SOLUTION KEY: Parabolic growth of a crystalline GeO₂ scale on germanium

QUESTION

A crystalline GeO₂ scale grows on germanium by diffusion of neutral oxygen vacancies. The vacancy concentration at the gas side is negligible beside that at the Ge side. The oxygen tracer diffusivity at the Ge-side composition is D*_i, and the correlation factor is f = 0.7.

(a) Show by two independent methods that the thickness x obeys

x²/t = (2/f) D*_i.

(b) Evaluate the constant and the thickness after 3600 s for a model scale with an assumed D*_i = 10⁻¹⁶ cm²/s.

(c) State what each method assumes.

CONVENTIONS

The coordinate z is fixed to the Ge sublattice of the oxide. The gas side is at z = 0 and the Ge interface at z = x(t), with x(0) = 0. Fluxes are positive towards the germanium. The oxide has N oxygen sites per volume, of which a fraction X ≪ 1 is vacant. The parabolic constant is defined by K = x²/t.

Vacancies form at the Ge interface, where germanium takes up oxygen and new oxide is built. They are filled at the gas side:

V + ½ O₂ → O (on an oxygen site).

Filling a vacancy creates no new site, so the gas side stays at z = 0. No germanium leaves the scale.

Let an oxygen atom jump ν times per unit time, and let s² be the mean square of a jump's displacement along z. A random walk with these jumps has the diffusivity

D_r = ½ ν s².

A tracer atom has correlated jumps, because the vacancy that has just moved it can move it back. The correlation factor is defined by

D* = f D_r.

The jumps of a vacancy itself are taken as uncorrelated.

(a) METHOD A: VACANCY DIFFUSION WITH A MOVING BOUNDARY

Step 1. Link between tracer and vacancy.
Each vacancy jump is the jump of one oxygen atom in the opposite direction. If a vacancy jumps ν_V times per unit time, equal counts per volume require

N (1 − X) ν = N X ν_V, hence ν = X ν_V to leading order in X.

With D_V = ½ ν_V s² for the vacancy, this gives

D_r = X D_V and D* = f X D_V.

Step 2. Equation and boundary values.
For constant D_V, the vacancy fraction obeys

∂X/∂t = D_V ∂²X/∂z², with X(0, t) = 0 and X(x, t) = X_i.

Step 3. Oxygen balance at the Ge interface.
The vacancy flux is −N D_V ∂X/∂z, so the oxygen flux is +N D_V ∂X/∂z. An advance dx creates N dx oxygen sites, of which N(1 − X_i) dx are filled. Therefore

(1 − X_i) dx/dt = D_V (∂X/∂z) at z = x.

Step 4. Similarity solution.
Put x = 2λ√(D_V t) with constant λ. The profile

X = X_i erf[z / (2√(D_V t))] / erf(λ)

satisfies the diffusion equation and both boundary values. Its slope at the interface gives

D_V (∂X/∂z) = √(D_V/t) · X_i exp(−λ²) / [√π erf(λ)],

while dx/dt = λ√(D_V/t). The balance of Step 3 becomes

√π λ exp(λ²) erf(λ) = X_i / (1 − X_i).

The left side rises steadily from zero with λ, so there is one positive root.

Step 5. Dilute limit.
For small λ the left side is 2λ² + (4/3)λ⁴ + …, and the right side is X_i + X_i² + …. Solving in powers of X_i gives

4λ² = 2X_i + (4/3)X_i² + ….

Since K = x²/t = 4λ² D_V, the leading term is

K = 2 X_i D_V.

Step 1 at the Ge side gives X_i D_V = D*_i/f. Hence

x²/t = (2/f) D*_i.

Numerical check: for an assumed X_i = 0.001, the root of the equation for λ makes 4λ² larger than 2X_i by the fraction 6.67 × 10⁻⁴. The series gives 2X_i/3 = 6.67 × 10⁻⁴ for this fraction.

The plot below shows K divided by its dilute limit 2X_i D_V as a function of X_i, for constant D_V. The full root approaches the dilute limit as X_i becomes small and rises above it as X_i grows. The series follows the root closely at small X_i and falls below it at larger X_i.

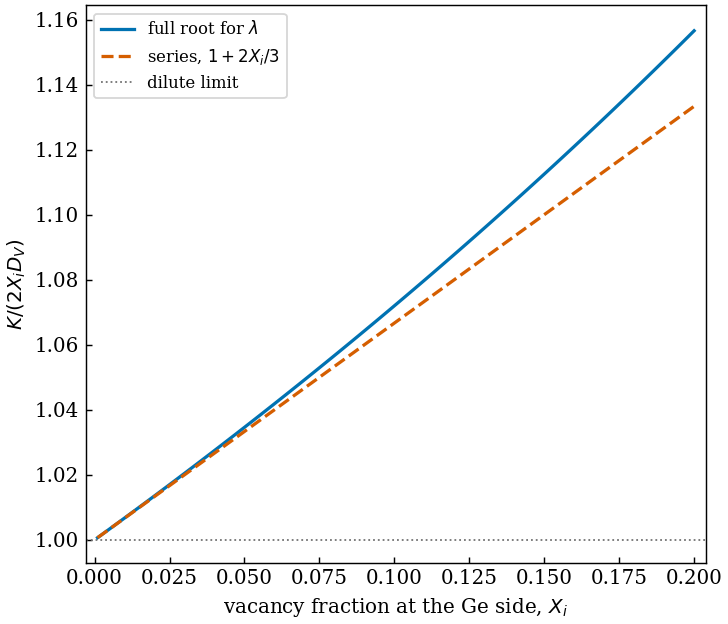

(a) METHOD B: OXYGEN POTENTIAL AND COLLECTIVE MOBILITY

Step 1. Mobility from fluctuations.
Let μ be the chemical potential of an oxygen atom exchanged with the gas, so that μ = ½ μ(O₂) at local equilibrium. The defects are neutral, so no electric force enters, and linear response gives

J = −L ∂μ/∂z.

The fluctuation formula for L in a volume Ω at equilibrium is

L = ⟨(Σ Δz)²⟩ / (2 k_B T Ω t),

where the sum contains the displacements of all oxygen atoms during a long time t. During this time N Ω ν t oxygen jumps occur, to leading order in X. Each is the reverse of a vacancy jump, and vacancy jumps are uncorrelated. The cross terms therefore average to zero:

⟨(Σ Δz)²⟩ = N Ω ν t s².

Thus

L = N ν s² / (2 k_B T) = N D_r / (k_B T) = N D* / (f k_B T).

Step 2. Tracer diffusivity as a function of oxygen potential.
Removing an oxygen atom from its site leaves a vacancy. For dilute, non-interacting vacancies, equilibrium of this exchange gives

μ = constant − k_B T ln X.

At fixed temperature, vacancy jump rate and f, the tracer diffusivity is proportional to X. Therefore

D*(μ) = D*_i exp[−(μ − μ_i) / (k_B T)].

Step 3. Integration across the scale.
Take J as uniform in z. Integration from the gas side, μ_s, to the Ge side, μ_i, gives

J x = −[N / (f k_B T)] ∫ D*(μ) dμ (from μ_s to μ_i)
 = (N/f) (D*_i − D*_s).

The gas side has the higher oxygen potential, so D*_s < D*_i and J is positive. The stated condition X_s ≪ X_i means D*_s ≪ D*_i, which leaves

J = N D*_i / (f x).

Step 4. Consistency of the uniform flux.
By Step 2, the flux law can be written J = (N/f) ∂D*/∂z. A uniform J therefore makes D*, and with it X, linear in z. The scale then stores N X_i x/2 vacancies per area. Conservation of sites gives the flux difference between its two sides:

J(x) − J(0) = d(N X_i x/2)/dt − N X_i dx/dt = −½ N X_i dx/dt.

Relative to the growth flux N dx/dt, its magnitude is X_i/2, which vanishes in the dilute limit.

Step 5. Growth law.
Each volume of new oxide takes up N oxygen atoms, to leading order in X_i. Hence

dx/dt = J/N = D*_i / (f x),

x dx = (D*_i/f) dt,

x²/2 = D*_i t/f.

This gives again

x²/t = (2/f) D*_i.

(b) NUMERICAL ANSWER FOR THE MODEL SCALE

With f = 0.7 and the assumed D*_i,

K = (2/f) D*_i = 2.86 × 10⁻¹⁶ cm²/s = 0.0286 nm²/s.

After 3600 s the thickness is

x = √(K t) = 10.1 nm.

If f were left out, the calculated thickness would be 8.49 nm, which is lower by the factor √f = 0.837.

These values belong to the model, since D*_i is assumed.

(c) WHAT EACH METHOD ASSUMES

Both methods
• Neutral oxygen vacancies carry all the oxygen; they are dilute and do not interact.
• Successive jumps of a vacancy are uncorrelated, and f is the tracer correlation factor along the growth direction.
• Temperature and the Ge-side composition stay constant, and X_s ≪ X_i.
• Transport through the scale controls the rate; the scale is compact, starts at zero thickness and loses no germanium.

Method A
• Vacancies obey Fick's law with a D_V that is independent of composition.
• The diffusion equation is solved with its time dependence, so a uniform flux is not assumed. The dilute limit is taken after the solution.
• No relation between vacancy concentration and oxygen potential is needed inside the scale.

Method B
• Local equilibrium holds throughout the scale, and the flux is linear in the gradient of the oxygen potential.
• The equilibrium fluctuation formula gives the mobility at each local composition.
• The vacancy fraction follows the ideal dilute law, and the vacancy jump rate and f do not change across the scale.
• The flux is uniform across the scale at each instant, which Step 4 justifies for X_i → 0.